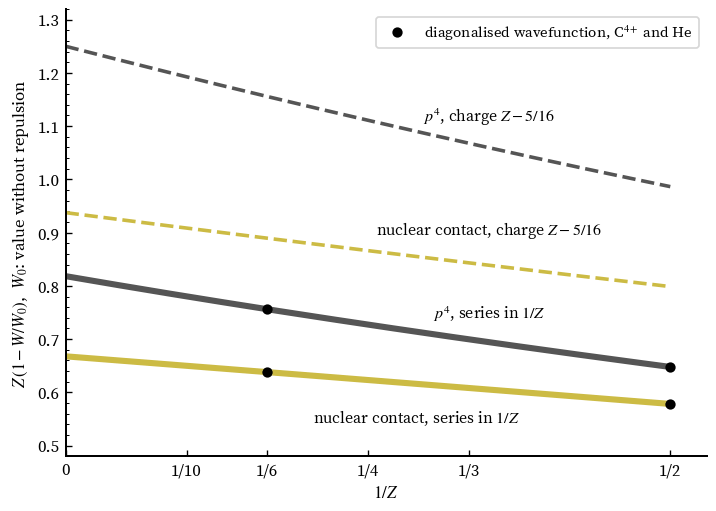

Take two electrons in the ground state around a nucleus of charge $Z$. A stronger nucleus pulls them in, and all distances shrink as $1/Z$. Attraction energy goes as charge over distance, so it grows as $Z\times Z=Z^2$. The repulsion between the electrons has no factor $Z$ of its own and grows only as $Z$. Repulsion is therefore a disturbance of relative size $1/Z$.

Now let $W$ be either the electron density at the nucleus ("nuclear contact") or the average of $p^4$, the fourth power of an electron's momentum. Repulsion lowers both by a fraction that starts as a constant divided by $Z$. The vertical axis multiplies that fraction by $Z$, so each curve meets the left edge at its constant. The gentle slope comes from the smaller terms that follow.

The dashed curves test a shortcut: keep the simple one-electron orbital, but give it the charge $Z-\tfrac{5}{16}$, the choice that gives the lowest energy. Density scales as charge cubed and $p^4$ as charge to the fourth, so these curves must start at $3\times\tfrac{5}{16}$ and $4\times\tfrac{5}{16}$. Both lie far too high.

Could another reduced charge do better? Divide the left-edge value of the solid yellow curve by 3 and that of the solid grey curve by 4. You get about 0.22 and 0.205, so no single charge serves both. Repulsion doesn't stretch the orbital evenly. Close to the nucleus, most of the other electron's cloud lies outside and exerts little net force, so the nucleus acts there with almost its full charge.

The black dots, from separate non-relativistic calculations of the full two-electron wavefunction, sit on the solid curves, so you can trust those between the dots too. Try Li⁺, with $Z=3$: go to the tick at $1/3$, read the solid yellow curve and divide by 3. Repulsion has removed about a fifth of the density at the nucleus. The dashed yellow curve would have claimed more than a quarter.